# Charge stiffness on a three-site Hubbard ring

Take three identical quantum dots coupled in a ring, with one orbital per dot and two electrons in total. This model gives the charge stiffness in closed form at every interaction strength. Its single hole also shows how the stiffness vanishes linearly as a strongly interacting chain approaches half filling.

## Model and conventions

Temperature is zero. Lengths are in units of the site spacing, with $\hbar=e=1$. On a ring of $L$ sites the Hubbard Hamiltonian is

$$H=-t\sum_{j,s}\left(e^{-i\Phi_s/L}c^\dagger_{j+1,s}c_{j,s}+\text{h.c.}\right)+U\sum_j n_{j\uparrow}n_{j\downarrow},$$

with $t>0$ and $U\ge 0$. A magnetic flux through the ring gives both spins the same twist, $\Phi_\uparrow=\Phi_\downarrow=\Phi$. With $E(\Phi)$ the ground level followed continuously from $\Phi=0$, the charge stiffness is

$$D_c=\frac L2\left.\frac{d^2E}{d\Phi^2}\right|_{\Phi=0},$$

and the conductivity contains the term $2\pi D_c\,\delta(\omega)$.

The general statement for an infinite, unmagnetised chain with gapless charge excitations comes from Luttinger-liquid theory:

$$D_c=\frac{v_cK_\rho}{\pi},\qquad \frac{dn}{d\mu}=\frac{2K_\rho}{\pi v_c}.$$

Here $n$ is the number of electrons per site, $\mu$ the chemical potential, $v_c$ the charge velocity and $K_\rho$ the charge Luttinger parameter.

## Exact solution for $L=3$

Put one electron of each spin on the ring. At $\Phi=0$ all hopping elements between position states are negative and connect every state. By the Perron–Frobenius theorem the ground state is therefore unique and positive, so it has zero total lattice momentum. Define

$$|r\rangle=\frac1{\sqrt3}\sum_j c^\dagger_{j+r,\uparrow}c^\dagger_{j,\downarrow}|0\rangle,\qquad r=0,1,2.$$

The separation $r$ grows by one when the up electron hops forward or the down electron hops backward. With $\varphi=\Phi/3$ the two amplitudes add to $-2t\cos\varphi$. The state $|0\rangle$ costs $U$.

The ground state is even under exchange of $|1\rangle$ and $|2\rangle$. In the basis $|0\rangle$, $(|1\rangle+|2\rangle)/\sqrt2$, with $c=\cos\varphi$,

$$H=\begin{pmatrix}U&-2\sqrt2\,tc\\-2\sqrt2\,tc&-2tc\end{pmatrix},$$

$$E(\Phi)=\frac U2-tc-\sqrt{\left(\frac U2+tc\right)^2+8t^2c^2}.$$

At $\Phi=0$, $d^2E/d\Phi^2=-(1/9)\,dE/dc$, so

$$\boxed{D_c=\frac t6\left[1+\frac{U/2+9t}{\sqrt{(U/2+t)^2+8t^2}}\right]}$$

This gives $2t/3$ at $U=0$ and $t/3$ as $U\to\infty$.

## The same level from the Bethe ansatz

In the Bethe ansatz the energy is $E=-2t\sum_j\cos k_j$. The flux enters by replacing $k_jL$ with $k_jL-\Phi$. For two electrons with opposite spins there is one spin rapidity $\Lambda$, and with $u=U/4t$ the Lieb–Wu equations are

$$e^{i(k_jL-\Phi)}=\frac{\sin k_j-\Lambda+iu}{\sin k_j-\Lambda-iu},\qquad \prod_{j=1}^{2}\frac{\Lambda-\sin k_j-iu}{\Lambda-\sin k_j+iu}=1.$$

The choice $\Lambda=(\sin k_1+\sin k_2)/2$ solves the second equation. Setting $k_{1,2}=\varphi\pm q$ turns the first into

$$\sin q\,\tan\frac{3q}{2}=\frac{U}{4t\cos\varphi},\qquad E=-4t\cos\varphi\cos q,$$

with $0<q<\pi/3$ for finite $U>0$. Let $y=\cos q$. The left side of the first relation equals $(1-y)(1+2y)/(2y-1)$. Eliminating $y$ then gives

$$(E-U)(E+2tc)=8t^2c^2,$$

which is the characteristic equation of the $2\times2$ matrix. The flux shifts both momenta by $\Phi/3$, and at finite $U$ it also changes their separation $2q$ through the scattering phase.

## Opposite twists: spin stiffness

Now set $\Phi_\uparrow=-\Phi_\downarrow=\Phi_\sigma$ and define $D_s=(L/2)\,d^2E/d\Phi_\sigma^2$ at zero twist. The amplitude for $r\to r+1$ becomes $-2te^{-i\Phi_\sigma/3}$, so the separation moves on a ring that encloses the twist. The levels obey

$$(E-U)(E^2-4t^2)-8t^2E+16t^3\cos\Phi_\sigma=0.$$

Differentiating at $\Phi_\sigma=0$, where the ground energy is $E_0$, gives

$$D_s=\frac{24t^3}{3E_0^2-2UE_0-12t^2}.$$

At $U=0$, $E_0=-4t$ and $D_s=D_c=2t/3$. For large $U$, $E_0\to-2t$ and $D_s\to6t^2/U$. The spin stiffness thus vanishes while the charge stiffness stays at $t/3$.

The two stiffnesses start together at 2/3 and separate as the repulsion grows, with $D_c/t$ approaching 1/3 from above while $D_s/t$ falls towards zero. Both are plotted against $U/t$ for the three-site ring with two electrons.

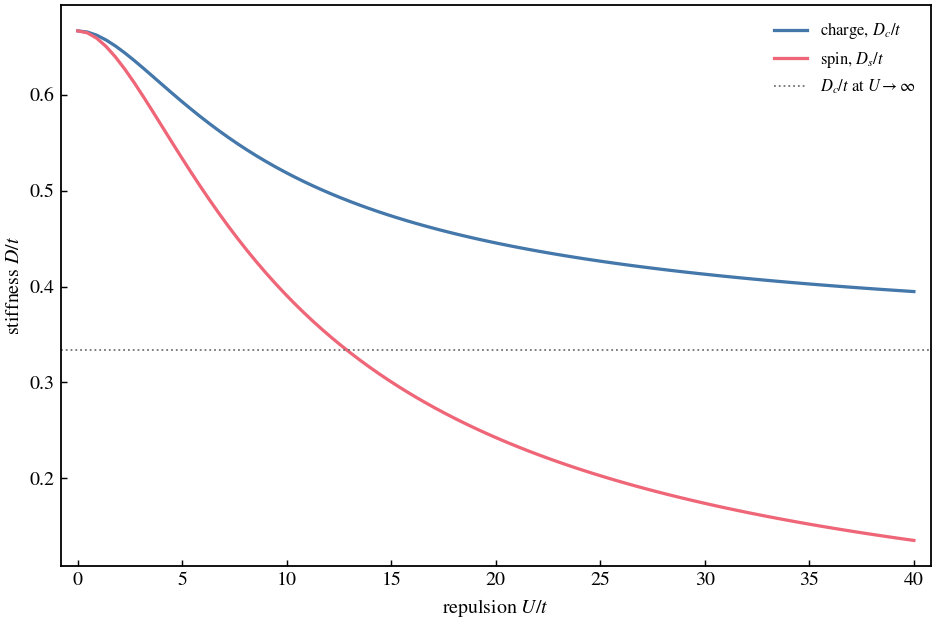

For numbers, use an assumed hopping $t=$ 0.1 meV and an assumed repulsion $U=$ 1 meV:

| Three-site ring | $D_c/t$ | $D_s/t$ |
|---|---:|---:|
| $U=0$ | 2/3 | 2/3 |
| $U/t=$ 10 | 0.518 | 0.390 |
| $U\to\infty$ | 1/3 | 0 |

In energy units, the middle row has $D_c=$ 0.0518 meV.

## Comparison with the infinite chain

At $U=0$ both spin species fill the momenta up to $\pi n/2$. At $U=\infty$ double occupancy is forbidden, and the charges fill momenta like spinless fermions, up to $\pi n$. Here $U\to\infty$ is taken before $L\to\infty$. A twist shifts every momentum by $\Phi/L$, and summing the band curvature gives the stiffness. The velocity at the highest filled momentum and $dn/d\mu$ then give $K_\rho=(\pi v_c/2)\,dn/d\mu$:

| Limit | $v_c$ | $dn/d\mu$ | $K_\rho$ | $D_c$ |
|---|---|---|---:|---|
| $U=0$ | $2t\sin(\pi n/2)$ | $1/[\pi t\sin(\pi n/2)]$ | 1 | $(2t/\pi)\sin(\pi n/2)$ |
| $U=\infty$ | $2t\sin(\pi n)$ | $1/[2\pi t\sin(\pi n)]$ | 1/2 | $(t/\pi)\sin(\pi n)$ |

Both rows satisfy $D_c=v_cK_\rho/\pi$.

The three-site ring has $n=2/3$. At this filling the infinite chain has $D_c/t=$ 0.551 at $U=0$ and 0.276 at $U=\infty$. The ring values exceed both by the same factor, $(\pi/3)/\sin(\pi/3)=$ 1.21. The ring therefore reproduces the factor of two between the limits exactly, and the common factor comes from replacing an integral over momenta by a sum.

## From one hole to the linear law

For $N$ electrons on $L$ sites at $U=\infty$, the scattering phase is the same for all charges. The lowest level has $N$ consecutive momenta, spaced by $2\pi/L$ and centred on $\Phi/L$. The spin state supplies the phase needed for this centring: $0$ for odd $N$ and $\pi$ for even $N$. Summing the cosines gives

$$E(\Phi)=-2t\,\frac{\sin(\pi N/L)}{\sin(\pi/L)}\cos\frac{\Phi}{L},\qquad D_c=\frac tL\,\frac{\sin(\pi N/L)}{\sin(\pi/L)}.$$

At half filling, $N=L$ and $D_c=0$. With one hole, $N=L-1$ and the sine ratio equals one. In terms of the doping $\delta=1-n=1/L$,

$$D_c=t\delta .$$

The three-site value $t/3$ is the first case with two electrons. For the infinite chain at the same doping,

$$D_c=\frac t\pi\sin(\pi\delta)=t\delta-\frac{\pi^2}{6}t\delta^3+\dots$$

| Sites $L$, one hole | Ring $D_c/t=\delta$ | Infinite chain $D_c/t$ | Ratio |
|---:|---:|---:|---:|
| 3 | 0.3333 | 0.2757 | 1.209 |
| 10 | 0.1000 | 0.09836 | 1.017 |
| 30 | 0.03333 | 0.03327 | 1.002 |

The one-hole rings lie on the tangent to the infinite-chain curve at $\delta=0$. Along that curve $K_\rho$ stays at 1/2, while $v_c\to2\pi t\delta$. The stiffness vanishes because the charge velocity vanishes, and $dn/d\mu\to1/(2\pi^2t\delta)$ diverges. At $U=0$, by contrast, the half-filled chain keeps $D_c=2t/\pi$.